# Depth profile of interstitials injected by a reactive ambient

**Premises and conventions**

- Silicon fills $x\ge 0$. The depth is $x$, and a flux is positive into the wafer. The reacting surface is treated as a fixed plane. The temperature is uniform and constant.
- Self-interstitials have concentration $C_I$, equilibrium concentration $C_I^*$ and constant diffusivity $D_I$. They move by Fick's law, without drift.
- The excess is $u=C_I-C_I^*$. The supersaturation is $S=u/C_I^*=C_I/C_I^*-1$.
- The surface reaction delivers a constant net flux $g$ to the silicon: interstitials generated, less those taken up by the growing film.
- Surface recombination is counted separately from $g$. It removes $k_s u(0)$ per unit area and time, with a constant velocity $k_s\ge 0$.
- The bulk loss is capture at fixed, uniformly distributed sinks that neither fill nor grow. Clustering and recombination with vacancies are left out of the model.

## Problem 1. The capture length

The sinks are spheres of radius $a$ and number density $N$, dilute in the sense $aN^{1/3}\ll 1$. Each holds $C_I=C_I^*$ on its surface. Treat the diffusion field around each as steady and independent of the others. Find the capture time $\tau$ and the length $L=\sqrt{D_I\tau}$.

**Solution.** Let $u$ be the excess far from a sink and $u_1(r)$ the excess at distance $r$ from its centre. Laplace's equation with $u_1(a)=0$ gives

$$u_1(r)=u\left(1-\frac{a}{r}\right).$$

The current into the sink is

$$4\pi r^2D_I\frac{du_1}{dr}=4\pi aD_Iu .$$

Multiply by $N$. The loss per unit volume and time is $u/\tau$, with

$$\frac1\tau=4\pi aND_I,\qquad L=\sqrt{D_I\tau}=\frac{1}{\sqrt{4\pi aN}}. \tag{1}$$

The diffusivity cancels from $L$. In units of the sink spacing $N^{-1/3}$ the capture length is $LN^{1/3}=(4\pi aN^{1/3})^{-1/2}$, which grows as the sinks become more dilute. From here on $u$ is the excess averaged over the sinks in a plane of constant depth.

## Problem 2. Balance in the bulk and at the surface

Write the equation for $u(x,t)$ and its boundary conditions. The surface stores no interstitials.

**Solution.** The flux is $J=-D_I\,\partial u/\partial x$. A thin slab gains the difference of the fluxes through its faces and loses $u/\tau$ per unit volume:

$$\frac{\partial u}{\partial t}=D_I\frac{\partial^2u}{\partial x^2}-\frac{u}{\tau}. \tag{2}$$

At the surface, what is injected and does not recombine enters the bulk:

$$-D_I\left.\frac{\partial u}{\partial x}\right|_{x=0}=g-k_s\,u(0,t). \tag{3}$$

In a semi-infinite wafer the second condition is that $u$ stays bounded as $x\to\infty$.

## Problem 3. The steady profile

Solve (2) and (3) for the steady excess $u_\infty(x)$ and the steady supersaturation $S_\infty(x)$.

**Solution.** With $\partial u/\partial t=0$, equation (2) becomes $u_\infty''=u_\infty/L^2$. Its general solution is

$$u_\infty=Ae^{-x/L}+Be^{x/L}.$$

Boundedness sets $B=0$. The flux into the bulk at $x=0$ is then $D_IA/L$, and (3) reads

$$\frac{D_I}{L}A=g-k_sA,\qquad A=\frac{g}{k_s+D_I/L}.$$

Divide by $C_I^*$:

$$\boxed{\,S_\infty(x)=\frac{C_I}{C_I^*}-1=\frac{g\,e^{-x/L}}{C_I^*\,(k_s+D_I/L)}\,} \tag{4}$$

Consequences:

- The shape is set by $L$. The surface parameters $g$ and $k_s$ enter the amplitude.
- The bulk removes interstitials from the surface with an effective velocity $D_I/L$, which adds to $k_s$.
- An ambient that extracts interstitials has $g<0$ and gives undersaturation. Since $C_I\ge0$, the linear model then requires $|g|\le C_I^*(k_s+D_I/L)$.

The remaining problems take $g>0$.

## Problem 4. Where the interstitials go

Find the fraction $f$ of $g$ captured in the bulk, the limits of the surface value $S_0=S_\infty(0)$, and the sensitivity of the profile to $L$ and $k_s$.

**Solution.** Define $\beta=k_sL/D_I$. Integrate the bulk loss over depth and use $L/\tau=D_I/L$:

$$f=\frac1g\int_0^\infty\frac{u_\infty}{\tau}\,dx=\frac{D_I/L}{k_s+D_I/L}=\frac{1}{1+\beta}. \tag{5}$$

The surface takes $k_sA/g=\beta/(1+\beta)=1-f$. The two losses add up to $g$.

For $k_s>0$, equation (4) gives two equivalent forms:

$$S_0=\frac{g}{C_I^*k_s}\,(1-f)=\frac{gL}{C_I^*D_I}\,f .$$

- For $\beta\gg1$ the surface controls the amplitude. $S_0$ approaches the ceiling $g/(C_I^*k_s)$ from below.
- For $\beta\ll1$ the bulk controls it. $S_0$ approaches $gL/(C_I^*D_I)$.

Logarithmic differentiation of (4) gives

$$\frac{\partial\ln S_\infty}{\partial\ln L}=f+\frac{x}{L},\qquad \frac{\partial\ln S_\infty}{\partial\ln k_s}=-(1-f). \tag{6}$$

A change of $k_s$ rescales the whole profile by one factor. A change of $L$ has a relative effect that grows with depth.

## Problem 5. The approach to the steady state

Injection starts at $t=0$ in a wafer with $u=0$. Find the delay

$$t_d(x)=\int_0^\infty\left[1-\frac{u(x,t)}{u_\infty(x)}\right]dt$$

and use it to bound the departure from (4) at time $t$.

**Solution.** Let $\tilde u(x,s)$ be the Laplace transform of $u$ in time. Equation (2) becomes $\tilde u''=q^2\tilde u$ with $q=\sqrt{s/D_I+1/L^2}$. In (3), $g$ becomes $g/s$. The steps of Problem 3 give

$$\tilde u=\frac{g}{s}H(s),\qquad H(s)=\frac{e^{-qx}}{k_s+D_Iq},\qquad u_\infty=gH(0).$$

The delay is the transform of its integrand at $s\to0$:

$$t_d=\lim_{s\to0}\frac1s\left[1-\frac{H(s)}{H(0)}\right]=-\left.\frac{d\ln H}{ds}\right|_{s=0}.$$

At $s=0$, $dq/ds=L/(2D_I)$ and $-d\ln H/dq=x+fL$. Therefore

$$t_d(x)=\frac{\tau}{2}\left(f+\frac{x}{L}\right). \tag{7}$$

For the bound, use the maximum principle for (2) with $k_s\ge0$. It gives $u\ge0$ for $g>0$. For any $\delta>0$, the difference $u(x,t+\delta)-u(x,t)$ obeys (2) and (3) with $g=0$ and starts from $u(x,\delta)\ge0$. It therefore stays non-negative, and $u$ rises monotonically to $u_\infty$.

The integrand of $t_d$ is thus non-negative and non-increasing. Its integral up to $t$ is at least $t$ times its value at $t$, and at most $t_d$. Hence

$$0\le1-\frac{S(x,t)}{S_\infty(x)}\le\frac{t_d(x)}{t}. \tag{8}$$

The condition $t\gg t_d(x)$ is sufficient for (4) to hold at depth $x$. For $\beta\gg1$ the surface delay $f\tau/2$ is much shorter than $\tau$.

## Problem 6. A wafer of finite thickness

The wafer has thickness $W$. Its back face injects nothing and has recombination velocity $k_b\ge0$. Bound the relative difference between its steady excess $u_W$ and the semi-infinite result.

**Solution.** Write

$$u_W=A'\left[e^{-x/L}+r_b\,e^{-(2W-x)/L}\right].$$

The back condition $-D_Iu_W'(W)=k_bu_W(W)$ fixes

$$r_b=\frac{D_I/L-k_b}{D_I/L+k_b}.$$

Condition (3) gives

$$A'\left[\left(k_s+\frac{D_I}{L}\right)+\left(k_s-\frac{D_I}{L}\right)r_b\,e^{-2W/L}\right]=g .$$

With $\rho=(\beta-1)/(\beta+1)$,

$$\frac{u_W}{u_\infty}=\frac{1+r_b\,e^{-2(W-x)/L}}{1+\rho\,r_b\,e^{-2W/L}} .$$

Both $|r_b|$ and $|\rho|$ are at most 1, and $e^{-2W/L}\le e^{-2(W-x)/L}$. For every $k_b\ge0$, therefore,

$$\left|\frac{u_W}{u_\infty}-1\right|\le\frac{2e^{-2(W-x)/L}}{1-e^{-2W/L}} . \tag{9}$$

Equation (4) applies at depths with $W-x\gg L$, whatever the back-face velocity.

## Problem 7. Reading the profile with dopant markers

A dilute dopant moves by pairing with interstitials, in local equilibrium with them, so that its diffusivity is $D_A=D_A^*(1+S)$. Here $D_A^*$ is the value at $S=0$. The dopant forms a buried marker layer at depth $x$ and does not disturb $u$. The marker is thin compared with $x$ and $L$, and $S$ is taken as uniform across it. Relate its broadening to (4), and find $L$ from two markers.

**Solution.** Multiply the dopant's diffusion equation by the squared distance from the marker centre and integrate by parts twice. The variance obeys $d\sigma^2/dt=2D_A$, so

$$\Delta\sigma^2=2D_A^*t\,(1+E),\qquad E=\frac1t\int_0^tS(x,t')\,dt' .$$

The integral of $1-S/S_\infty$ up to $t$ lies between 0 and $t_d$. The mean enhancement $E$ thus satisfies

$$S_\infty\left(1-\frac{t_d}{t}\right)\le E\le S_\infty . \tag{10}$$

Take markers at $x_1$ and $x_2=x_1+\Delta x$, with $\Delta x>0$, and define the apparent length $L_{\rm app}=\Delta x/\ln(E_1/E_2)$. For $t>t_d(x_2)$, equations (4) and (10) give

$$\frac{\Delta x}{L}+\ln\left[1-\frac{t_d(x_1)}{t}\right]\le\frac{\Delta x}{L_{\rm app}}\le\frac{\Delta x}{L}-\ln\left[1-\frac{t_d(x_2)}{t}\right]. \tag{11}$$

As $t\to\infty$, $L_{\rm app}\to L$. A steady profile then supplies two numbers, $L$ and $S_0$. It does not separate $g$ from $k_s$, since both enter through $S_0$.

## Problem 8. Oxidation of float-zone silicon

Model a float-zone wafer as silicon with a low density of sinks. Its thickness is 700 µm, and its front face is oxidised for 30000 s. The following values at the oxidation temperature are assumed, so all results are those of the model.

| Parameter | Assumed value |
|---|---|
| $D_I$ | 10⁻⁸ cm²/s |
| $C_I^*$ | 10¹² cm⁻³ |
| $g$ | 2 × 10⁸ cm⁻² s⁻¹ |
| $k_s$ | 5 × 10⁻⁵ cm/s |
| $a$ | 10 nm |
| $N$ | 5 × 10⁹ cm⁻³ |
| $D_A^*$ | 10⁻¹⁵ cm²/s |

(a) Find $L$, $\tau$, $f$ and $S_0$.

(b) Tabulate the profile and test the semi-infinite and steady premises.

(c) Find the broadening of a marker at 10 µm, and the apparent length obtained with a second marker at 100 µm.

(d) Raise the sink density to an assumed 5 × 10¹¹ cm⁻³, with all else fixed, and compare.

**Solution.**

(a) The diluteness parameter is $aN^{1/3}=$ 0.0017. Equation (1) gives $L=$ 39.9 µm, or 6.8 sink spacings, and $\tau=$ 1590 s.

The bulk velocity is $D_I/L=$ 2.51 × 10⁻⁶ cm/s. Hence $\beta=$ 19.9 and, by (5), $f=$ 0.0477. The surface controls the amplitude: it takes back 95.2 % of the injected interstitials.

Equation (4) gives $S_0=$ 3.81, against the ceiling $g/(C_I^*k_s)=$ 4. The steady dopant diffusivity is at least twice $D_A^*$ wherever $S_\infty\ge1$, that is, down to $x=L\ln S_0=$ 53.4 µm.

(b) Equations (4), (7) and (10) give, for the semi-infinite model:

| $x$ (µm) | $S_\infty$ | $t_d$ (s) | Lower bound on $E$ |
|---|---|---|---|
| 2 | 3.62 | 77.9 | 3.61 |
| 10 | 2.96 | 237 | 2.94 |
| 40 | 1.40 | 836 | 1.36 |
| 100 | 0.311 | 2030 | 0.290 |

The bounds (8) and (9) both grow with depth, so the deepest entry covers the table. By (9), the back face changes the steady profile there by a fraction of at most 1.7 × 10⁻¹³. By (8), $S$ at the end of the oxidation is within 6.8 % of $S_\infty$ there. At the surface the delay is 38.0 s.

(c) Without injection, $\sqrt{\Delta\sigma^2}=$ 77.5 nm. With injection, (10) puts it between 153.8 nm and 154.2 nm. This is below a hundredth of $L$ and below a tenth of the marker depth, so an initially thin marker stays thin. By (11), the two markers give $L_{\rm app}$ between 38.7 µm and 40.0 µm.

(d) Now $aN^{1/3}=$ 0.0079 and $L=$ 3.99 µm, or 3.2 sink spacings. It follows that $\beta=$ 1.99, $f=$ 0.334 and $S_0=$ 2.66. At 10 µm the steady supersaturation falls from 2.96 to 0.217.

Shortening $L$ by a factor of 10 lowers the supersaturation by a factor of 1.43 at the surface and by a factor of 13.6 at 10 µm. The added sinks act more strongly at depth, as (6) requires. In the float-zone model with its long capture length, $g/k_s$ sets the surface supersaturation to within 4.8 % of the ceiling, and the sinks set the depth over which it decays.

Compared with the float-zone profile at $N=$ 5 × 10⁹ cm⁻³, the steady profile (4) at $N=$ 5 × 10¹¹ cm⁻³ starts only a little lower but falls much faster, as the plot shows with all other parameters at their tabulated values. On the logarithmic scale each is a straight line that starts below the ceiling $g/(C_I^*k_s)=$ 4 and drops by a factor of $e$ over its capture length, 39.9 µm or 3.99 µm. At the marker depth of 10 µm the two already differ by more than an order of magnitude.

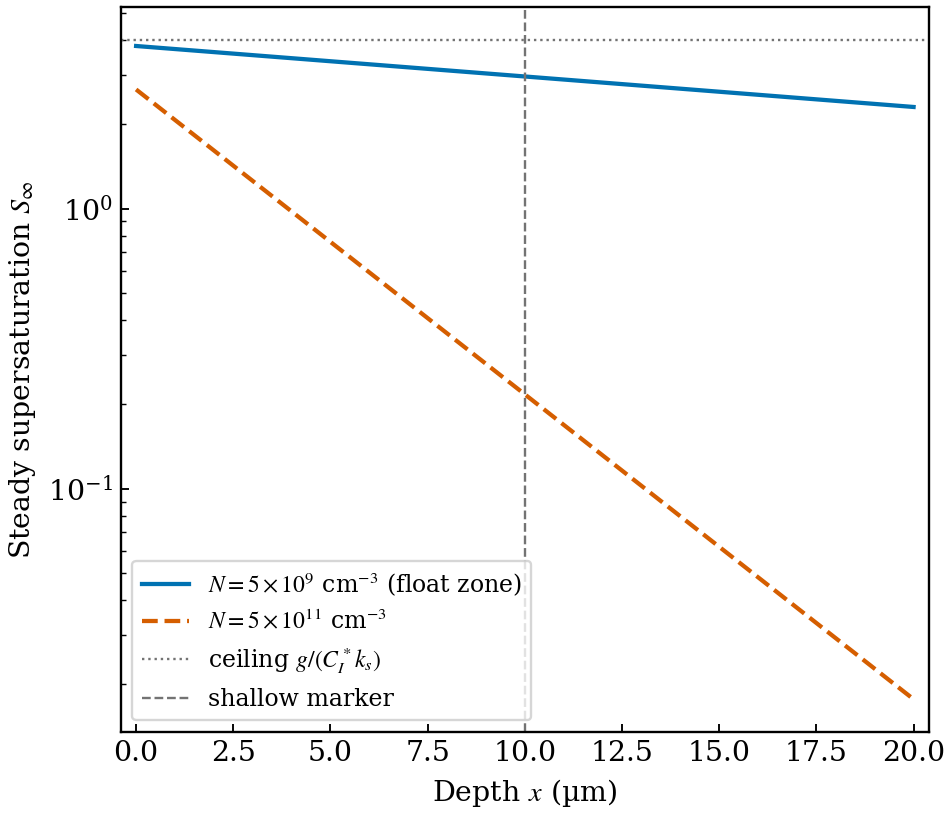

